# Forced oscillator: one mode, one kick, and a model N₂ collision

## Premises and the general statement

I take one harmonic mode of mass $m$ and angular frequency $\omega$,

$$H=\frac{p^2}{2m}+\frac12 m\omega^2x^2-f(t)\,x ,$$

with a prescribed, real, absolutely integrable force $f(t)$ that does not depend on $x$. The levels $|n\rangle$ are those of the unforced oscillator, and I count transitions between times before and after the force acts. I define

$$F=\int_{-\infty}^{\infty}f(t)\,e^{i\omega t}\,dt,\qquad a=\frac{|F|^2}{2m\hbar\omega}.$$

The general statement has three parts.

1. The force leaves the prefactor of the propagator unchanged.
2. From the ground state, level $n$ is reached with probability $P_n=e^{-a}a^n/n!$.
3. From any initial level the mean energy gain is $\hbar\omega a$. This is the gain of a classical oscillator that starts at rest, or the classical gain averaged over the initial phase.

For $a>0$, part 3 rules out a finite set of levels, because a system started in its highest level could not gain energy. So I keep the whole ladder of one mode and shrink the force to a single kick of impulse $J$:

$$f(t)=J\,\delta(t-t_1),\qquad F=Je^{i\omega t_1},\qquad a=\frac{J^2}{2m\hbar\omega}.$$

## The kick as one Gaussian integral

For $0<\omega T<\pi$ and principal square roots, the unforced propagator from $x_a$ to $x_b$ in time $T$ is $K_0=A(T)\,e^{iS_0/\hbar}$, with

$$A(T)=\sqrt{\frac{m\omega}{2\pi i\hbar\sin\omega T}},\qquad S_0(x_b,x_a;T)=\frac{m\omega\left[(x_a^2+x_b^2)\cos\omega T-2x_ax_b\right]}{2\sin\omega T}.$$

I place the kick at $0<t_1<T$ and write $t_2=T-t_1$, $s_1=\sin\omega t_1$, $s_2=\sin\omega t_2$ and $s=\sin\omega T$. The kick adds $Jy$ to the action, where $y=x(t_1)$. The path integral then reduces to one integration:

$$K=A(t_1)A(t_2)\int dy\;e^{i\Phi(y)/\hbar},\qquad \Phi=S_0(x_b,y;t_2)+S_0(y,x_a;t_1)+Jy .$$

The fluctuation determinant is the single number

$$\Phi''=m\omega(\cot\omega t_1+\cot\omega t_2)=\frac{m\omega s}{s_1s_2},$$

which does not contain $J$. The Gaussian integral supplies a factor $\sqrt{2\pi i\hbar/\Phi''}$, and

$$A(t_1)A(t_2)\sqrt{\frac{2\pi i\hbar}{\Phi''}}=A(T).$$

Evaluating $\Phi$ at its stationary point, I obtain

$$K=A(T)\exp\left\{\frac{i}{\hbar}\left[S_0(x_b,x_a;T)+J\,\frac{x_as_2+x_bs_1}{s}-\frac{J^2s_1s_2}{2m\omega s}\right]\right\}.$$

The impulse enters the phase and leaves the prefactor alone. That is part 1 for the kick.

## Transition probabilities after the kick

In the interaction picture $x(t)=\sqrt{\hbar/2m\omega}\,(be^{-i\omega t}+b^\dagger e^{i\omega t})$, with $[b,b^\dagger]=1$. The kick is the unitary operator

$$e^{iJx(t_1)/\hbar}=D(\beta)=e^{\beta b^\dagger-\beta^*b},\qquad \beta=\frac{iJe^{i\omega t_1}}{\sqrt{2m\hbar\omega}},\qquad |\beta|^2=a .$$

Since the commutator is a number, the Baker–Campbell–Hausdorff formula gives $D=e^{-a/2}e^{\beta b^\dagger}e^{-\beta^*b}$ and $D^\dagger bD=b+\beta$. The first relation, applied to the ground state, yields part 2:

$$\langle n|D|0\rangle=e^{-a/2}\frac{\beta^n}{\sqrt{n!}},\qquad P_n=e^{-a}\frac{a^n}{n!}.$$

The second relation gives

$$D^\dagger b^\dagger b\,D=b^\dagger b+\beta b^\dagger+\beta^*b+a .$$

The terms linear in $b$ and $b^\dagger$ have no diagonal elements. For an initial level $k$, the final level therefore has mean and variance

$$\langle n\rangle=k+a,\qquad \langle n^2\rangle-\langle n\rangle^2=(2k+1)\,a .$$

The mean gain is $\hbar\omega a$ for every $k$, although the distribution depends on $k$. For $k=1$, I use $D|1\rangle=(b^\dagger-\beta^*)D|0\rangle$ and find

$$P_{1\to n}=e^{-a}\,\frac{a^{n-1}(n-a)^2}{n!}.$$

A classical oscillator at rest leaves the kick with energy $J^2/2m=\hbar\omega a$. One with momentum $p$ at the kick gains $J^2/2m+pJ/m$, and $p$ averages to zero over the phase. This completes part 3 for the kick.

## Comparison with an arbitrary force

**Prefactor.** On an interval with $\sin\omega T\neq0$, I write each path as the forced classical path plus a deviation $\eta$ that vanishes at both ends. The equation of motion removes the term linear in $\eta$, leaving

$$S=S_{\rm cl}+\frac m2\int_0^T(\dot\eta^2-\omega^2\eta^2)\,dt .$$

The integral over $\eta$ contains no $f$, just as $\Phi''$ contained no $J$.

**Probabilities.** I slice the force into kicks of impulse $f(t)\,dt$. Two kicks combine as

$$D(\beta_2)D(\beta_1)=e^{i\,\mathrm{Im}(\beta_2\beta_1^*)}D(\beta_1+\beta_2).$$

In the limit of fine slices the evolution is thus an overall phase times $D(\beta)$, with $\beta=iF/\sqrt{2m\hbar\omega}$. Every transition probability equals that of a single kick of size $|F|$. For example, two equal kicks separated by a time $\Delta$ give $|F|^2=4J^2\cos^2(\omega\Delta/2)$, so they cancel when half a period apart.

**Classical gain.** The variable $z=p-im\omega x$ obeys $\dot z=-i\omega z+f$, and the oscillator energy is $|z|^2/2m$. The force changes $ze^{i\omega t}$ from its initial value $z_0$ to $z_0+F$, so

$$\Delta E_{\rm cl}=\frac{|F|^2}{2m}+\frac{\mathrm{Re}(z_0^*F)}{m}.$$

The first term is $\hbar\omega a$. The second vanishes for $z_0=0$ and on averaging over the phase of $z_0$. All three parts therefore carry over from the kick to the general force.

## The collinear collision

I model a molecule of the process gas N₂ as two atoms of mass $M$ joined by a harmonic bond with extension $x$, so that $m=M/2$. A structureless projectile of mass $M_p$ approaches along the bond axis, at distance $R$ from the molecular centre of mass. The reduced mass of this motion is $\mu=2MM_p/(2M+M_p)$, and the collision energy is $E=\mu v^2/2$.

The projectile repels the nearer atom through $V=V_0\,e^{-(R-x/2)/L}$, with the equilibrium bond length absorbed in $V_0$. Two further premises define the model: I keep $V$ to first order in $x$, and I prescribe $R(t)$ as the classical trajectory for $x=0$.

With the turning point $R_0$ at $t=0$, the equation $\mu\dot R^2/2+V_0e^{-R/L}=E$ is solved by

$$R(t)=R_0+2L\ln\cosh(t/\tau),\qquad \tau=\frac{2L}{v},\qquad V_0e^{-R_0/L}=E .$$

The force on the bond is $-\partial V/\partial x$ at $x=0$:

$$f(t)=-\frac{E}{2L}\,\mathrm{sech}^2(t/\tau),\qquad \int f\,dt=-\mu v .$$

The substitution $\sigma=(1+\tanh u)/2$ turns its Fourier transform into a beta integral,

$$\int_{-\infty}^{\infty}e^{iqu}\,\mathrm{sech}^2u\;du=2\,\Gamma(1+iq/2)\,\Gamma(1-iq/2)=\frac{\pi q}{\sinh(\pi q/2)} .$$

Setting $q=\omega\tau$ and $\xi=\pi\omega L/v$, I get

$$F=-\mu v\,\frac{\xi}{\sinh\xi},\qquad a=\frac{\mu}{m}\,\frac{E}{\hbar\omega}\left(\frac{\xi}{\sinh\xi}\right)^2 .$$

The collision acts as one kick whose size is the total impulse reduced by the factor $\xi/\sinh\xi$.

## Numbers

I take $M$ = 14 amu and $M_p$ = 4 amu, so $m$ = 7 amu and $\mu$ = 3.50 amu. I assume a vibrational quantum $\hbar\omega$ = 0.3 eV and a range $L$ = 0.02 nm. The values below belong to this model.

| $E$ (eV) | $\xi$ | $a$ | $P_0$ | $P_1$ | $P_2$ | $\hbar\omega a$ (eV) |
|---|---|---|---|---|---|---|
| 1 | 3.86 | 0.0443 | 0.957 | 0.0424 | 9.40 × 10⁻⁴ | 0.0133 |
| 2 | 2.73 | 0.428 | 0.652 | 0.279 | 0.0597 | 0.128 |
| 3 | 2.23 | 1.18 | 0.307 | 0.363 | 0.214 | 0.354 |

At $E$ = 2 eV, a molecule that starts in level 1 drops to the ground state with probability 0.279, stays with probability 0.213 and rises to level 2 with probability 0.345. Summed over all final levels, its mean gain is 0.12836 eV.

How fast must the collision be to lift the molecule out of its ground state? I plot $P_0$ to $P_3$ against $E$ for the same masses, with $\hbar\omega$ = 0.3 eV and $L$ = 0.02 nm. Below about 1 eV the factor $\xi/\sinh\xi$ keeps $a$ small and the molecule almost always stays in level 0, even though $E$ exceeds $\hbar\omega$; at higher energies $P_0$ falls and the excited levels take over in turn, each $P_n$ peaking where $a=n$.

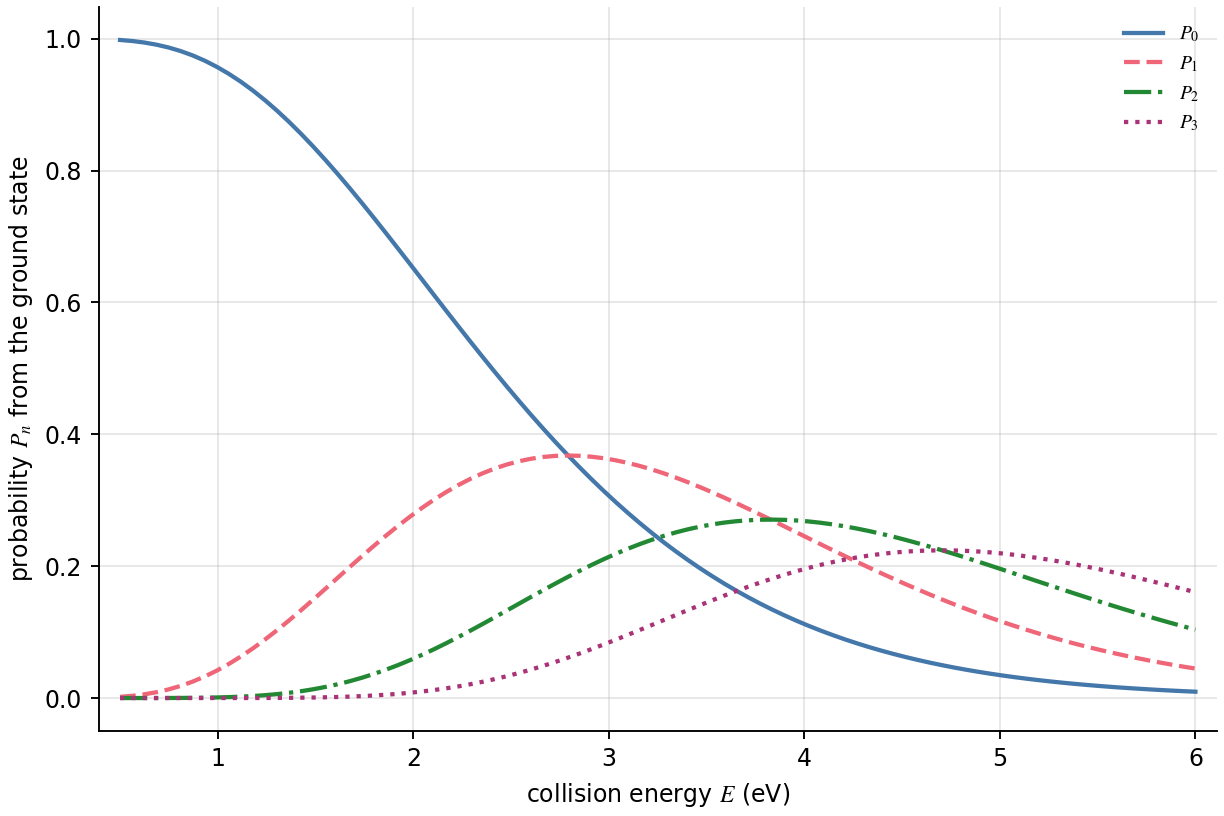

As a numerical check of the single-kick formulas, I evaluate $F$ by quadrature at the same energy and exponentiate the matrix of $iFx/\hbar$ in the lowest 16 levels. The mean gains from levels 0, 1 and 3 are 0.12836, 0.12836 and 0.12836 eV. A classical oscillator driven from rest by the full pulse gains 0.12836 eV. All agree with the closed form, $\hbar\omega a$ = 0.12836 eV.